# Uniform radical flux in a spherical undercut cavity

## Statement

A cavity in silicon has the shape of a sphere from which a plane cuts off a cap. The flat disc left by the cut is the open pinhole of a thin SiO₂ mask. Fluorine atoms enter through it with the flux $J_0$ per unit area of the disc. Then every point of the silicon wall receives the same flux

$$J=\frac{J_0\,f}{f+S(1-f)} .$$

Here $f$ is the area of the missing cap divided by the area of the full sphere, and $S$ is the probability that an atom is lost when it hits the wall.

## Premises and conventions

- A flux is the number of atoms that arrive at a surface per unit area and time. It counts all arrivals, including those of atoms that are re-emitted afterwards.
- The flow is free-molecular: atoms in the cavity move in straight lines from surface to surface.
- Entry is diffuse. The atoms that cross the disc inwards have the flux per solid angle $(J_0/\pi)\cos\theta$, where $\theta$ is measured from the normal of the disc, and this flux is the same over the whole disc.
- Re-emission is diffuse. A wall element that receives $J$ sends back $(1-S)J$, distributed as $(1-S)(J/\pi)\cos\theta$ about its own normal.
- $S$ has one value on the whole wall and does not depend on angle, speed or flux.
- The state is steady, and the wall is at rest during the flight of an atom.
- The mask has no thickness, and its pinhole fills the whole disc, so that no underside of the mask faces the cavity.

The sphere has the radius $R$ and the disc has the radius $a$. The cavity is undercut when its widest section lies below the mask, which means $0<f<1/2$. The proof of the flux formula holds for $0<f<1$.

## The cap fraction

A cap of height $h$ has the area $2\pi Rh$, so $f=h/(2R)$ and $h=2Rf$. The plane of the disc lies at the distance $R-h=R(1-2f)$ from the centre. Hence

$$a^2=R^2-R^2(1-2f)^2=4R^2f(1-f),\qquad f=\frac12\left(1-\sqrt{1-\frac{a^2}{R^2}}\right),$$

where the root with $f<1/2$ has been taken for the undercut cavity. The disc area divided by the full sphere area is $f(1-f)$, which differs from $f$.

For a cavity with $R=$ 1000 nm under a pinhole with $a=$ 600 nm, the cap fraction is $f=$ 0.100.

## The smallest model: two wall zones

Divide the wall by the plane through the centre of the sphere, parallel to the mask. Zone 1 is the upper band between this plane and the pinhole. Zone 2 is the lower hemisphere. Their areas, as fractions of the full sphere, are

$$w_1=\tfrac12-f,\qquad w_2=\tfrac12,\qquad w_1+w_2=1-f .$$

Let $J_1$ and $J_2$ be the mean fluxes onto the two zones. Two facts, proved below, fix the equations:

1. The atoms that come straight from the pinhole give the flux $J_0f$ at every wall point.
2. Atoms emitted diffusely from any wall point land evenly over the full sphere, where a landing on the missing cap stands for an exit through the pinhole.

By the second fact, zone $j$ with the mean emitted flux $(1-S)J_j$ contributes $(1-S)w_jJ_j$ to the flux at every wall point. The model is therefore

$$J_1=J_0f+(1-S)(w_1J_1+w_2J_2),$$
$$J_2=J_0f+(1-S)(w_1J_1+w_2J_2).$$

In matrix form,

$$\begin{pmatrix}1-(1-S)w_1&-(1-S)w_2\\-(1-S)w_1&1-(1-S)w_2\end{pmatrix}\begin{pmatrix}J_1\\J_2\end{pmatrix}=J_0f\begin{pmatrix}1\\1\end{pmatrix}.$$

The determinant is

$$\Delta=1-(1-S)(w_1+w_2)=1-(1-S)(1-f)=f+S(1-f),$$

which is positive. The inverse matrix is

$$\frac1\Delta\begin{pmatrix}1-(1-S)w_2&(1-S)w_2\\(1-S)w_1&1-(1-S)w_1\end{pmatrix}.$$

Each of its rows sums to $1/\Delta$. The solution is

$$J_1=J_2=\frac{J_0f}{f+S(1-f)} .$$

The two-zone model thus gives the general formula, and the zone areas enter through their sum alone.

### Numbers

The table uses the cavity above and three assumed values of $S$. The middle columns come from the solution of the two linear equations, the last one from the general formula.

| $S$ | $J_1/J_0$ | $J_2/J_0$ | $f/[f+S(1-f)]$ |
|---|---|---|---|
| 0.01 | 0.9174 | 0.9174 | 0.9174 |
| 0.05 | 0.6897 | 0.6897 | 0.6897 |
| 1 | 0.1000 | 0.1000 | 0.1000 |

With the given entry flux $J_0=$ 10¹⁸ $\mathrm{cm^{-2}\,s^{-1}}$ and the assumed $S=$ 0.05, both zones receive 6.90 × 10¹⁷ $\mathrm{cm^{-2}\,s^{-1}}$. These values belong to the model with its assumed loss probability.

## Proof of the general statement

### Exchange between two wall points

Take two points $P$ and $P'$ on the sphere at the distance $s$. The chord between them and the two radii form an isosceles triangle, so the chord makes the same angle $\theta$ with both inward normals, and

$$\cos\theta=\frac{s}{2R}.$$

An area element $dA'$ at $P'$ fills the solid angle $\cos\theta\,dA'/s^2$ as seen from $P$. The fraction of the diffuse emission of $P$ that flies towards $dA'$ is

$$\frac{\cos\theta}{\pi}\,\frac{\cos\theta\,dA'}{s^2}=\frac{dA'}{4\pi R^2}.$$

The distance has cancelled. The same expression, multiplied by the emitted flux at $P'$, is the flux that $P$ receives from $dA'$, because the two angles are equal.

No part of the wall blocks a chord. The cavity is the part of a ball on one side of a plane, which is a convex body, so the segment between any two wall points stays inside it. An atom aimed at a point of the missing cap crosses the plane inside the ball, hence through the disc, and leaves. This proves the second fact.

### Direct flux from the pinhole

In free flight the flux per solid angle and per area normal to the ray is constant along the ray. For the entering atoms it equals $J_0/\pi$. A wall point $P$ therefore receives

$$J_{\mathrm{dir}}=\frac{J_0}{\pi}\int_{\text{disc}}\cos\theta\,d\omega ,$$

where $\theta$ is the angle to the inward normal at $P$ and the integral covers the directions in which $P$ sees the disc.

A line from $P$ through the disc leaves the ball through the missing cap, and a line from $P$ to the cap passes through the disc. The two sets of directions agree, so the disc may be replaced by the cap. With the exchange rule for points of the sphere,

$$J_{\mathrm{dir}}=J_0\int_{\text{cap}}\frac{dA'}{4\pi R^2}=J_0f .$$

This proves the first fact.

Two points can be checked by integrating over the flat disc itself. The lowest point of the sphere lies at the distance $2R(1-f)$ below the centre of the disc. A disc of radius $a$ seen from a point on its axis at the distance $z$, with the receiving surface parallel to the disc, gives

$$\frac{J_{\mathrm{dir}}}{J_0}=\int_0^a\frac{2z^2\rho\,d\rho}{(\rho^2+z^2)^2}=\frac{a^2}{a^2+z^2}=\frac{4f(1-f)}{4f(1-f)+4(1-f)^2}=f .$$

For a point on the equator, write $u=\rho/R$, $b=a/R$ and $d=1-2f$. Then

$$\frac{J_{\mathrm{dir}}}{J_0}=\int_0^{2\pi}\!\!\int_0^{b}\frac{d\,(1-u\cos\varphi)\,u\,du\,d\varphi}{\pi\,(1+u^2+d^2-2u\cos\varphi)^2}.$$

For the cavity above, numerical integration gives 0.10000, against $f=$ 0.10000.

### The integral equation

The flux at $P$ is the sum of the direct part and the part re-emitted by the wall:

$$J(P)=J_0f+\frac{1-S}{4\pi R^2}\int_{\text{wall}}J(P')\,dA' .$$

The right side does not contain the position of $P$. Hence $J(P)$ is a constant $J$. The wall area is $4\pi R^2(1-f)$, so

$$J=J_0f+(1-S)(1-f)J .$$

Since $1-(1-S)(1-f)=f+S(1-f)>0$, this equation has one solution, and it is the stated formula.

## Why two zones suffice

Integrating the wall flux over one zone gives its mean flux times its area. With uniform $S$, the integral in the general equation is therefore

$$\frac{1}{4\pi R^2}\int_{\text{wall}}J\,dA'=w_1J_1+w_2J_2 ,$$

whatever the distribution of $J$ inside each zone. The two equations of the small model thus follow from the integral equation without a discretisation error. Splitting the wall into more zones replaces the sum by one with more terms, and every zone still has the same right side.

## Wall hits and atom balance

The same result follows from counting hits. Every entering atom hits the wall at least once. After each hit it survives with probability $1-S$ and then flies to another wall point with probability $1-f$. The mean number of hits per entering atom is

$$N=\sum_{n=0}^{\infty}\big[(1-S)(1-f)\big]^n=\frac{1}{f+S(1-f)} .$$

Atoms enter at the rate $J_0\pi a^2=4\pi R^2f(1-f)J_0$. The hits are spread over the wall area $4\pi R^2(1-f)$. The mean wall flux is $NJ_0$ times the ratio of disc area to wall area, which is $f$. This gives $J=NJ_0f$ again.

Of the entering atoms, the fractions lost on the wall and returned through the pinhole are

$$p_{\mathrm{loss}}=SN=\frac{S}{f+S(1-f)},\qquad p_{\mathrm{ret}}=(1-S)fN=\frac{(1-S)f}{f+S(1-f)} .$$

Their sum is 1. For the cavity above with the assumed $S=$ 0.05, an atom hits the wall 6.90 times on average, the lost fraction is 0.345, and the returned fraction is 0.655.

## Dependence on loss and opening

Differentiation gives

$$\frac{\partial}{\partial S}\frac{J}{J_0}=-\frac{f(1-f)}{[f+S(1-f)]^2},\qquad \frac{\partial}{\partial f}\frac{J}{J_0}=\frac{S}{[f+S(1-f)]^2} .$$

The flux falls as the loss probability rises. For $S>0$ it rises with the cap fraction. At $S=0$ the wall receives $J_0$ for every $f$, and at $S=1$ it receives the direct part $J_0f$.

Let $x=J/J_0$. Solving for the loss probability gives

$$S=\frac{f(1-x)}{x(1-f)} .$$

The wall flux is half of $J_0$ at $S=f/(1-f)$, which is 0.111 for the cavity above.

The wall flux stays close to $J_0$ at small loss probability and falls to $J_0f$ at $S=1$; the smaller the cap fraction, the smaller the $S$ at which it passes half of $J_0$. The curves show $J/J_0$ against $S$ for the pinhole radii $a=$ 280, 600 and 960 nm, with the sphere radius held at $R=$ 1000 nm.

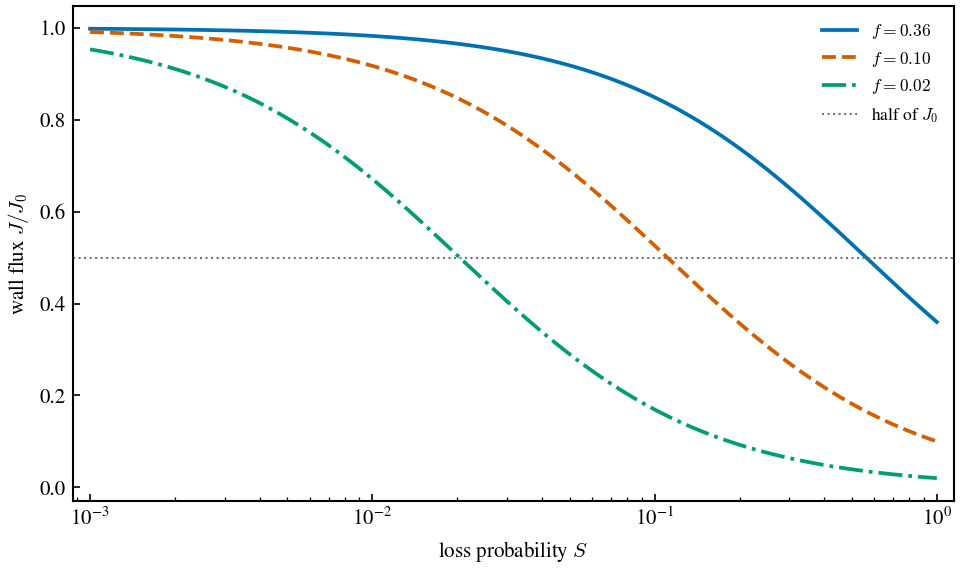

## Two zones with different losses

Let zone 1 have the loss probability $S_1$ and zone 2 have $S_2$, with all other premises kept. Both zones then obey

$$J_i=J_0f+(1-S_1)w_1J_1+(1-S_2)w_2J_2 .$$

The right side is again the same for $i=1$ and $i=2$. Therefore

$$J_1=J_2=\frac{J_0f}{f+S_1w_1+S_2w_2} .$$

The received flux stays uniform, while the numbers of atoms lost per unit area and time, $S_1J$ and $S_2J$, differ. Uniform arrival follows from the sphere and the diffuse laws; uniform loss requires $S_1=S_2$ in addition when $J>0$.

With the assumed values $S_1=$ 0.05 and $S_2=$ 0.2, the two equations give $J_1/J_0=$ 0.455 and $J_2/J_0=$ 0.455. The uniform formula returns this flux when $S$ is the area mean over the wall, $(S_1w_1+S_2w_2)/(1-f)$.

## One step of the profile

Return to uniform $S$. Let each arriving atom remove the mean silicon volume $\kappa$, the same at every wall point, and let the mask be inert. The wall then recedes along its normal with the speed $v=\kappa J$.

In one explicit time step $\Delta t$, with $J$ held at its starting value, every wall point moves outwards by $\delta=\kappa J\Delta t$. The new wall lies on a sphere with the old centre and the radius $R+\delta$, cut off by the plane of the mask. This plane is still at the distance $R(1-2f)$ from the centre, so the new disc has the radius

$$a'=\sqrt{(R+\delta)^2-R^2(1-2f)^2}=\sqrt{a^2+2R\delta+\delta^2} .$$

With an assumed $\kappa=$ 2.5 × 10⁻²⁵ $\mathrm{cm^3}$ and $S=$ 0.05, the speed is 1.72 nm/s. A step of 20 s gives $\delta=$ 34.5 nm and $a'=$ 656 nm.

The pinhole keeps its radius $a$. A ring of mask underside of width $a'-a=$ 55.9 nm now faces the cavity. The open area no longer fills the disc, so one premise of the flux formula is lost after the step. The formula gives the uniform speed at the start of the step; the next step needs the exchange with the flat ring as well.